## Why do pre-existing defects flatten the Weibull plot of a scavenged HfO₂ gate oxide?

I model an HfO₂ film under a titanium-rich gate by assuming that the metal removes oxygen and leaves vacancies in the film before any stress is applied. I expected these vacancies to shift the Weibull line of the percolation model to shorter times, but my line bends. Which parameters control the bend, what are its limits, and what does it do to scaling with area and thickness?

---

## Answer

The vacancies add a constant to a defect population that grows as a power of time. The sum is no longer a power law, and the slope drops by the fraction of the defects that were there from the start.

### Model and dimensionless groups

Divide a film of thickness $d$ and area $A$ into cubic cells of edge $\ell$. Let $\rho$ be the initial density of occupied cells, one vacancy to each, and $T$ the time scale of defect generation at constant stress. With the time $t$, these are six quantities built from length and time, so they form four groups:

$$n=\frac d\ell,\qquad N=\frac A{\ell^2},\qquad p_0=\rho\ell^3,\qquad \frac tT .$$

The premises are that cells are occupied independently, each with probability

$$p=p_0+(t/T)^a<1,\qquad a>0,$$

and that the film fails once any of its $N$ columns has all $n\ge2$ cells occupied. The survival probability is then $1-F=(1-p^n)^N$, and the cumulative hazard is

$$H\equiv-\ln(1-F)=Np^n\left(1+\tfrac12p^n+\dots\right).$$

We take $p^n\ll1$, for which $p\ll1$ suffices, and keep the first term. With the local Weibull slope defined as $\beta=d\ln H/d\ln t$, and $dp/d\ln t=a(p-p_0)$,

$$\boxed{F=1-e^{-Np^n},\qquad F_0=1-e^{-Np_0^n},\qquad \beta=na\left(1-\frac{p_0}{p}\right)}$$

Here $F_0$ is the fraction failed at time zero, and $F$ includes it. For $p_0=0$ the plot is a straight line of slope $na$.

### Early and late times

Measure the generated defects against the initial ones:

$$x=\frac{p-p_0}{p_0}=\left(\frac t{t_\times}\right)^a,\qquad t_\times=Tp_0^{1/a}.$$

With $H_0=Np_0^n$,

$$H=H_0(1+x)^n,\qquad \beta=na\,\frac{x}{1+x}.$$

At fixed $n$ and $a$, changing $p_0$ or $N$ therefore translates one curve in the plane of $\ln t$ and $\ln H$.

- **Early, $x\ll1$:** $\beta=na\,x(1-x+\dots)$. For $x\ll1/n$ the hazard lies on a plateau, $H=H_0(1+nx+\dots)$.
- **Late, $x\gg1$:** $\beta=na(1-1/x+\dots)$. For $x\gg n$ the hazard joins the line of the vacancy-free film, $H=N(t/T)^{na}(1+n/x+\dots)$.
- **Crossover, $x=1$:** the slope is $na/2$ at $t=t_\times$, where the failed fraction is $F_\times=1-\exp(-2^nH_0)$.

The slope rises from $1/10$ to $9/10$ of $na$ between $x=1/9$ and $x=9$. This spans a factor $9^{2/a}$ in time, so a small $a$ gives a broad bend and a large $a$ a sharp one. The curvature,

$$\frac{d\beta}{d\ln t}=\frac{na^2x}{(1+x)^2},$$

is positive. The curve thus lies above its tangents, and a tangent extrapolated to a lower failure fraction overestimates the lifetime.

### If time-zero failures are screened out

Among the initial survivors the failed fraction is $(F-F_0)/(1-F_0)$, so their hazard is

$$H_s=H-H_0=H_0\sum_{k=1}^n\binom nk x^k .$$

Term $k$ counts columns completed by $k$ generated defects and grows as $t^{ka}$. The slope is $a$ times the mean of $k$ weighted by these terms, and so lies between $a$ and $na$:

$$\beta_s=\frac{na\,x(1+x)^{n-1}}{(1+x)^n-1}.$$

At small $x$,

$$\beta_s=a\left[1+\tfrac12(n-1)x+\dots\right].$$

Screening replaces the plateau by a line of slope $a$, set by columns that lack a single defect. The $k=2$ term overtakes the $k=1$ term at $x=2/(n-1)$. Since $\beta/\beta_s=1-(1+x)^{-n}$, the two slopes differ at late times by a relative amount of order $x^{-n}$.

### Scaling at a fixed failure fraction

Choose a target $F_*$, with $H_*=-\ln(1-F_*)$. The unscreened population reaches it at $p_*=(H_*/N)^{1/n}$. For $r=p_0/p_*<1$, the lifetime and the slope there are

$$t_*=Tp_*^{1/a}(1-r)^{1/a},\qquad \beta_*=na(1-r).$$

**Vacancy density.** For $r\ll\min(1,a)$ the lifetime is multiplied by $1-r/a+\dots$. It is halved at $r=1-2^{-a}$, whereas the slope is halved at $r=1/2$, so for $a<1$ the lifetime halves first. Both vanish as $r\to1$. For $r\ge1$ the target is already reached at time zero.

**Area.** Since $p_*\propto A^{-1/n}$,

$$\frac{d\ln t_*}{d\ln A}=-\frac1{\beta_*}=-\frac{1+r+\dots}{na}.$$

Small devices follow $t_*\propto A^{-1/(na)}$. The dependence steepens with area until $r=1$, at

$$A_c=\frac{\ell^2H_*}{p_0^n}.$$

A screened population has a positive lifetime beyond $A_c$. Setting $H_s=H_*$ and $\epsilon=H_*/H_0=A_c/A$ gives

$$t_{*s}=t_\times\left[(1+\epsilon)^{1/n}-1\right]^{1/a}.$$

For $A\gg A_c$ this becomes

$$t_{*s}=t_\times\left(\frac\epsilon n\right)^{1/a}\left[1-\frac{n-1}{2na}\,\epsilon+\dots\right],$$

whose leading term scales as $A^{-1/a}p_0^{-(n-1)/a}$. The area exponent of the screened lifetime grows by a factor $n$ across $A_c$.

**Thickness.** Hold $T$, $a$, $p_0$ and $N$ fixed and treat $n$ as continuous. With $L=\ln(N/H_*)$ and $\lambda=\ln(1/p_0)$,

$$\beta_*=na\left(1-e^{-\lambda+L/n}\right).$$

A positive unscreened lifetime requires $n>n_c=L/\lambda$. Just above this threshold,

$$\beta_*=a\lambda(n-n_c)\left[1-\frac{\lambda(n-n_c)}{2n_c}+\dots\right].$$

For $n\gg L$, where $p_*$ approaches 1 and the assumed law for $p$ is used over its whole range, $\beta_*=a[n(1-p_0)-p_0L]+O(1/n)$.

### Numbers for a model scavenged film

All film parameters are assumed, so the results belong to the model. Take $d=$ 2 nm, $\ell=$ 0.5 nm, a gate of 1000 nm by 100 nm, $a=$ 0.4 and $T=$ 1 × 10⁶ s. Then $n=$ 4, $N=$ 4.0 × 10⁵ and $na=$ 1.6, and the bend spans 4.8 decades of time.

Scavenging is represented by raising $\rho$ through the assumed values below, with everything else fixed. The medians refer to the whole population. The last two columns refer to the screened population at $F_*=$ 0.01.

| $\rho$ (cm⁻³) | $F_0$ | $t_\times$ (s) | median (s) | $\beta$ at median | $t_{*s}$ (s) | $\beta_s$ |
|---|---|---|---|---|---|---|
| 0 | 0 | 0 | 251 | 1.60 | 17.8 | 1.60 |
| 1 × 10¹⁹ | 9.77 × 10⁻⁷ | 0.0552 | 230 | 1.54 | 13.7 | 1.44 |
| 5 × 10¹⁹ | 6.10 × 10⁻⁴ | 3.09 | 156 | 1.32 | 3.44 | 0.867 |
| 2 × 10²⁰ | 0.145 | 98.8 | 13.5 | 0.498 | 0.00306 | 0.409 |

Among the tabulated lifetimes the occupation is largest at the median, $p=$ 0.0363. The dropped relative correction to $H$ there is $p^n/2=$ 8.7 × 10⁻⁷.

At 5 × 10¹⁹ cm⁻³ the median slope is still above $4/5$ of $na$, because the crossover lies in the tail, at $F_\times=$ 0.0097. The tangent at the median predicts an unscreened lifetime of 6.39 s at $F_*=$ 0.01. The full curve gives 3.20 s, shorter by a factor of 2.0. The critical area for this target is 16.5 times the gate area.

The cumulative hazard $H$ is plotted against time on logarithmic axes, which makes a Weibull plot, for the tabulated densities with $n=$ 4, $a=$ 0.4 and the same $N$ and $T$. The vacancy-free film gives a straight line of slope $na=$ 1.6, which the other curves approach at late times, while at early times they flatten toward their plateaus $H_0$. The screened hazard $H_s$, shown for the two highest densities, has no plateau and tends instead to the slope $a$ at early times.

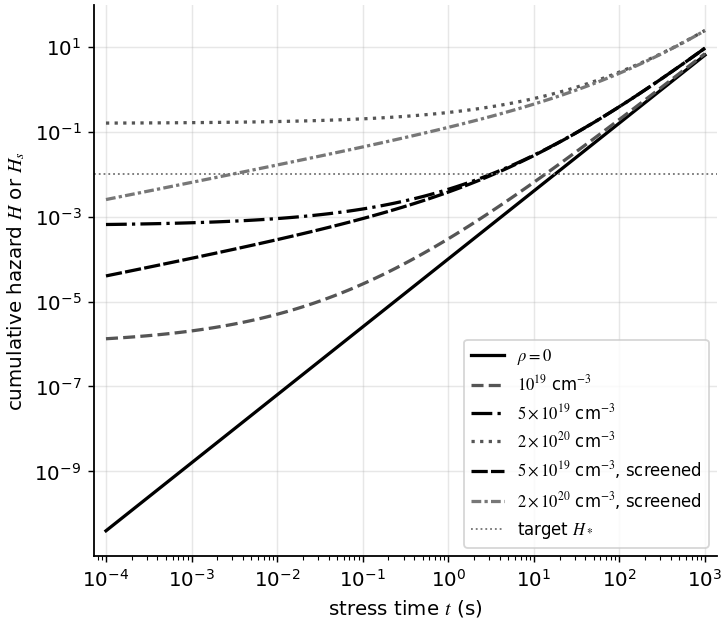

At 2 × 10²⁰ cm⁻³ the threshold for the same target is $n_c=$ 4.74, which exceeds $n$, so the unscreened film misses the target before stress begins. The survivors reach it with a slope of 0.409, close to the single-defect limit $a$, and their lifetime is shorter than that of the vacancy-free film by a factor of 5800.